The flat stretch of the yellow curve isn't its long-wavelength limit, so it doesn't tell you that a distant gate leaves a mean shift of half the dipole jump. Follow that curve left from the dotted line: it stays on the plateau for a while, then leaves it and climbs. The half vanishes for any grounded gate at a finite distance, and the reason is an image.

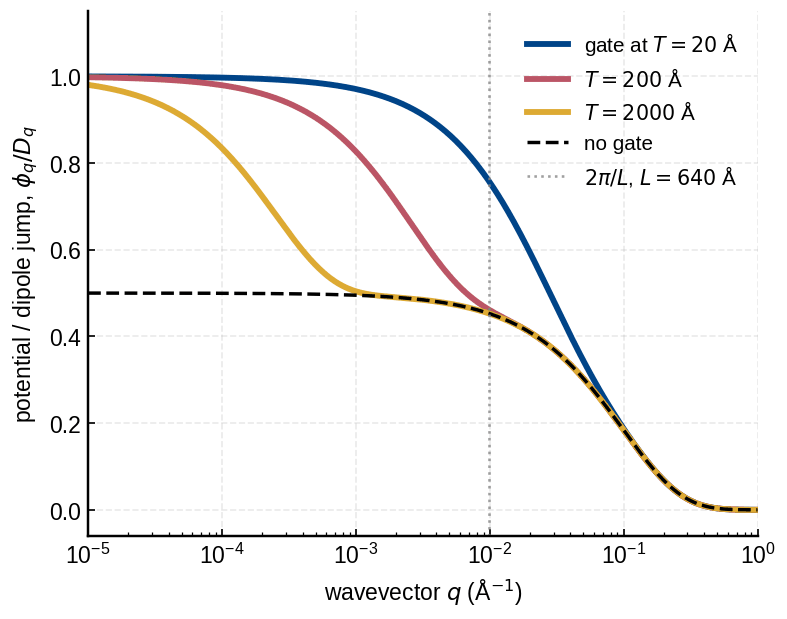

Here $D_q$ is the potential jump across the dipole sheet at in-plane wavevector $q$, and $\phi_q$ is the potential $t=10$ Å from the sheet, on the side away from the gate. The model has one uniform permittivity and no mobile charge; screening carriers in a real channel would change the long-wavelength limit.

Without a gate, symmetry splits the jump into $+D_q/2$ above the sheet and $-D_q/2$ below. A grounded plane at distance $T$ behind the sheet adds an image sheet at distance $2T$. The image of a dipole normal to a conductor points the same way as the original, so the two contributions add:

$$\frac{\phi_q}{D_q}=\frac{e^{-qt}}{2}\left(1+e^{-2qT}\right).$$

The second term is the missing half. A ripple of wavevector $q$ fades over a distance $1/q$, so the image contributes only when $2qT$ is not large. That is why each tenfold increase in $T$ moves the climb one decade to the left without lowering its destination.

You can test this on the dotted line, where $q=2\pi/640\approx0.0098$ Å$^{-1}$. For $T=20$ Å, $e^{-2qT}\approx0.68$, so the blue curve should stand about 1.7 times as high as the dashed one. Read off both heights and divide. For $T=200$ Å the same factor is only 0.02, which is why the red curve has almost merged with the dashed one there.

For your 640 Å periodic cell, this separates two questions:

- **Fluctuations.** Every nonzero wavevector in the cell lies on or to the right of the dotted line. With the gate at 2000 Å, you can safely use the gate-free filter for these. To see where that stops, find where yellow lifts off the dashed curve and divide $2\pi$ by that $q$: you'd need a cell roughly ten times wider.
- **Mean.** This is $q=0$, which a logarithmic axis can never reach. There the image counts in full, and the mean shift is $D_0$, not $D_0/2$.

The order of limits matters. Send $T\to\infty$ at fixed $q$, and the image fades away, leaving the plateau. Send $q\to0$ at fixed $T$, and the image returns at full strength, however far away the gate is. So filter the nonzero wavevectors, then add the gate-referenced mean separately.